# Swelling by coalescence of equilibrium gas bubbles

**Lecturer:** We want the volume that gas bubbles add to a solid, and how it changes when they merge. These premises hold in every problem:

- The temperature $T$ is uniform and fixed unless I say otherwise. The gas is ideal, and no molecule leaves the bubbles.
- The bubbles are spheres. Their surface has an isotropic free energy $\gamma$ per area that doesn't depend on radius.
- The external pressure is zero.
- The solid itself, bubbles excluded, keeps its volume $V_s$.
- Vacancies can travel between bubbles and sources such as the outer surface. Emitting a vacancy doesn't change the free energy of a source.

A bubble has radius $r$, volume $V=4\pi r^3/3$ and $N$ molecules at pressure $p$. Boltzmann's constant is $k$, and $\ln$ is the natural logarithm.

## Problem 1: The equilibrium bubble

*A bubble holds $N$ molecules and may exchange vacancies with the sources. Find its equilibrium pressure and its gas content as functions of $r$.*

**Student:** Why should there be one particular pressure? A rigid wall can hold back any pressure.

**Lecturer:** It can, so the condition has to come from the vacancies. When the bubble takes them in, it grows, and the displaced atoms settle at the sources. We therefore minimise the free energy with respect to $r$.

**Solution.** At fixed $N$ and $T$, the part of the free energy that depends on $r$ is

$$F(r)=-NkT\ln V+4\pi\gamma r^2 .$$

The first term belongs to the ideal gas, the second to the surface. With $p=NkT/V$, the derivative is

$$\frac{dF}{dr}=4\pi r^2\left(\frac{2\gamma}{r}-p\right).$$

It vanishes at

$$p=\frac{2\gamma}{r}.$$

Inserting this in $NkT=pV$ gives the gas content:

$$N=\frac{8\pi\gamma r^2}{3kT}.$$

The second derivative, $d^2F/dr^2=3NkT/r^2+8\pi\gamma$, is positive for every $r$, so this is the minimum.

**Student:** And if the pressure is above $2\gamma/r$?

**Lecturer:** Then $dF/dr<0$. Taking in vacancies lowers the free energy, and the bubble grows until the two pressures agree.

## Problem 2: Two bubbles become one

*Equilibrium bubbles of radii $r_1$ and $r_2$ coalesce, and vacancies restore equilibrium. Find the final radius $r_f$ and compare the volumes before and after.*

**Student:** That's quick. Volumes add, so $r_f^3=r_1^3+r_2^3$.

**Lecturer:** Which conservation law gives you that?

**Student:** Conservation of matter.

**Lecturer:** The matter in the bubbles is gas, so the molecule numbers add. Bubble volume can be brought in by vacancies.

**Solution.** Molecule conservation reads $N_f=N_1+N_2$. All three bubbles obey the content formula of Problem 1 with the same $\gamma$ and $T$, so the common factor cancels:

$$r_f^2=r_1^2+r_2^2 .$$

For the volumes, split one factor $r_f^2$ off the cube:

$$r_f^3=r_1^2\,r_f+r_2^2\,r_f>r_1^3+r_2^3 ,$$

because $r_f$ exceeds both $r_1$ and $r_2$. The bubble volume has grown.

**Student:** Give me a case I can check in my head.

**Lecturer:** Take radii 3 and 4 in some unit of length. The merged bubble has radius 5. The cubes add up to 91 before coalescence, and afterwards the cube is 125.

**Student:** What happens with a third bubble?

**Lecturer:** Apply the rule again. Each merger preserves $\sum r^2$, so $m$ equal bubbles of radius $r$ that end up as one give a radius $\sqrt m\,r$.

## Problem 3: What drives the growth?

*Two equal equilibrium bubbles, each with radius $r$ and $N$ molecules, coalesce. Split the process into fusion at fixed volume and growth by vacancies. Find the free energy change of each stage.*

**Student:** I have a real objection here. If $\sum r^2$ is conserved, so is the total surface area. Then no surface energy is gained, and nothing drives the process.

**Lecturer:** Your first step is right: the initial and final areas agree. But the surface isn't the whole free energy. Follow the gas as well.

**Solution.** *Fusion.* At fixed total volume the radius becomes $2^{1/3}r$. Twice the molecules fill twice the volume, so the gas keeps its density, its pressure and its free energy. The area shrinks, and

$$\Delta F_A=-4\pi\gamma r^2\left(2-2^{2/3}\right).$$

The pressure is still $2\gamma/r$, while equilibrium at the new radius requires $2\gamma/(2^{1/3}r)$. The fused bubble is over-pressurised, so by Problem 1 it takes in vacancies.

*Growth.* The radius rises from $2^{1/3}r$ to $\sqrt2\,r$, so the volume grows from its value $V_A$ after fusion to $V_B=V_A\sqrt2$. The free energy of the gas changes by

$$-\int_{V_A}^{V_B}\frac{2NkT}{V'}\,dV'=-2NkT\ln\frac{V_B}{V_A}=-NkT\ln 2 .$$

The area returns to its initial value, which costs what fusion had released:

$$\Delta F_B=4\pi\gamma r^2\left(2-2^{2/3}\right)-NkT\ln2 .$$

With $NkT=8\pi\gamma r^2/3$ this becomes

$$\Delta F_B=4\pi\gamma r^2\left(2-2^{2/3}-\tfrac{2}{3}\ln 2\right).$$

The bracket equals −0.0495, so the growth stage also runs downhill. The sum of both stages is

$$\Delta F=-NkT\ln2 .$$

The growth stage starts at the fused radius $2^{1/3}r$; the plot follows it to radii $R$ beyond equilibrium, with the total gas content $2N$, $T$ and $\gamma$ held fixed. The surface and gas contributions and their sum are counted from the two separate bubbles, in units of $4\pi\gamma r^2$. The sum is lowest at $R=\sqrt2\,r$, where the surface contribution is back at zero and the sum meets the gas curve.

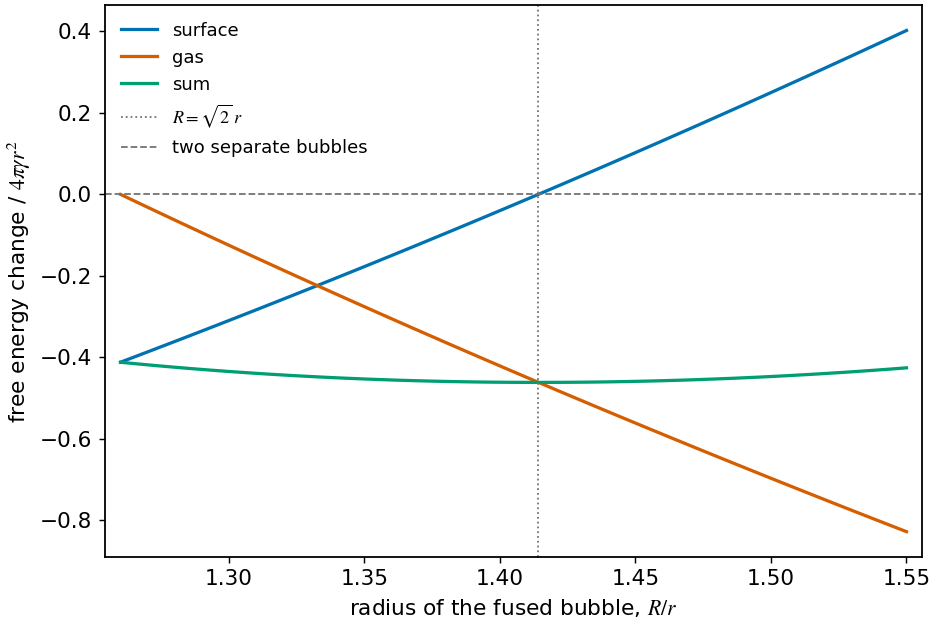

**Student:** So the gain of the whole process sits in the expanded gas.

**Lecturer:** Yes. And if vacancies can't arrive, the process stops after fusion. Then your first guess holds: $\sum r^3$ is conserved, and coalescence adds no volume.

## Problem 4: From bubbles to swelling

*A solid contains $c_g$ gas molecules per volume of solid, all in equilibrium bubbles. The swelling $S$ is the total bubble volume divided by $V_s$. Express $S$ through $c_g$ and the radii, first for a mixed population and then for equal bubbles.*

**Solution.** Number the bubbles by $i$. The definitions and the content formula give

$$S=\frac{4\pi}{3V_s}\sum_i r_i^3,\qquad c_g=\frac{8\pi\gamma}{3kT\,V_s}\sum_i r_i^2 .$$

Dividing the first by the second eliminates $V_s$:

$$S=\frac{c_g kT}{2\gamma}\,\frac{\sum_i r_i^3}{\sum_i r_i^2}.$$

For equal bubbles the ratio of sums is $r$, and

$$\boxed{S=\frac{c_g\,kT\,r}{2\gamma}}$$

**Student:** You've lost the number of bubbles. More bubbles must mean more swelling.

**Lecturer:** At fixed $c_g$ the number isn't free. The bubble density per volume of solid is

$$n=\frac{c_g}{N}=\frac{3c_gkT}{8\pi\gamma r^2}.$$

It falls as $1/r^2$, while the volume of each bubble rises as $r^3$. The product rises as $r$, so fewer and larger bubbles swell the solid more.

**Student:** For a mixed population, can I put the mean radius into the boxed formula?

**Lecturer:** Try equal numbers of bubbles with radii $a$ and $3a$. The mean is $2a$. The ratio of sums is $(1+3^3)\,a/(1+3^2)$, which is 2.8 times $a$. The mean radius would give too little swelling, so use the ratio.

**Student:** One more worry. The formula is proportional to $T$. If I heat a solid with a fixed set of bubbles, does $S$ rise in proportion to $T$?

**Lecturer:** That would require a fixed radius. With fixed $N$, constant $\gamma$ and freely arriving vacancies, the content formula gives $r\propto T^{1/2}$. Hence $S\propto T^{3/2}$.

**Student:** And coalescence at constant temperature?

**Lecturer:** Let every group of $m$ equal bubbles merge into one. Then $c_g$ stays fixed and $r$ becomes $\sqrt m\,r$, so

$$S_m=\sqrt m\,S .$$

## Problem 5: Hydrogen bubbles in an aluminium film

*A model aluminium metallisation film contains solid of thickness $t=$ 1000 nm. It has received 10¹⁶ hydrogen atoms per cm², spread evenly through the thickness. All the hydrogen sits as H₂ in equal equilibrium bubbles of radius 50 nm at 673 K. The surface free energy is an assumed 1 J/m². During an anneal at the same temperature, every eight bubbles merge into one, with vacancies supplied by the film surface. The film area is fixed. Find the swelling and the added mean thickness before and after coalescence.*

**Student:** The concentration is the dose over the thickness, $c_g=\Phi/t$.

**Lecturer:** The dose $\Phi$ counts atoms. What does $c_g$ count?

**Student:** Molecules. So there's a factor of one half:

$$c_g=\frac{\Phi}{2t}.$$

**Lecturer:** Without it, your swelling would come out twice too large.

**Solution.** The molecular concentration is 5.00 × 10¹⁹ per cm³ of solid. The thermal energy $kT$ is 58.0 meV. With $m=8$, the radius grows by the factor $\sqrt8$. At fixed area, the added mean thickness is $\Delta t=St$. The formulas of Problems 1 and 4 then give:

| Quantity | Before | After |
|---|---|---|
| Radius $r$ (nm) | 50 | 141 |
| Gas pressure $2\gamma/r$ (MPa) | 40 | 14.1 |
| Molecules per bubble $N$ | 2.25 × 10⁶ | 1.80 × 10⁷ |
| Bubbles per cm³ of solid, $n$ | 2.22 × 10¹³ | 2.77 × 10¹² |
| Swelling $S$ (%) | 1.16 | 3.29 |
| Added thickness $\Delta t$ (nm) | 11.6 | 32.9 |

The merged bubbles still fit in the film, since their diameter is smaller than $t$.

**Student:** No hydrogen was added during the anneal, yet the film got thicker by another 21.2 nm. Where did that come from?

**Lecturer:** From aluminium atoms. Vacancies moved from the film surface into the bubbles, and the same number of atoms moved from the bubble walls to the surface. The solid kept its volume, and the space inside it grew.

**Student:** Can I quote these figures for aluminium?

**Lecturer:** Quote them for this model film. They rest on the assumed $\gamma$, and at fixed radius and temperature $S$ is inversely proportional to it.

## Problem 6: The dose that respects a swelling limit

*The film of Problem 5 may swell by at most 2%. Find the largest dose for which the limit still holds at the radius reached after coalescence.*

**Student:** The bubbles before the anneal already satisfy the limit. Why change the dose?

**Lecturer:** Compare both columns of your table with the limit.

**Student:** Before: 1.16%, which passes. After: 3.29%, which fails.

**Lecturer:** So the dose has to be set with the final radius.

**Solution.** Insert $c_g=\Phi/(2t)$ in the swelling formula:

$$S=\frac{\Phi\,kT\,r}{4\gamma t}.$$

Solve for the dose at the limit $S_{\max}$, with $r$ the radius after coalescence:

$$\Phi_{\max}=\frac{4\gamma t\,S_{\max}}{kT\,r}.$$

For the model film this is 6.09 × 10¹⁵ hydrogen atoms per cm², a fraction 0.609 of the original dose.

**Student:** If sixteen bubbles merge instead of eight, do I halve the dose again?

**Lecturer:** Use $r\propto\sqrt m$. Doubling $m$ multiplies the radius by $\sqrt2$, so the permitted dose is divided by $\sqrt2$.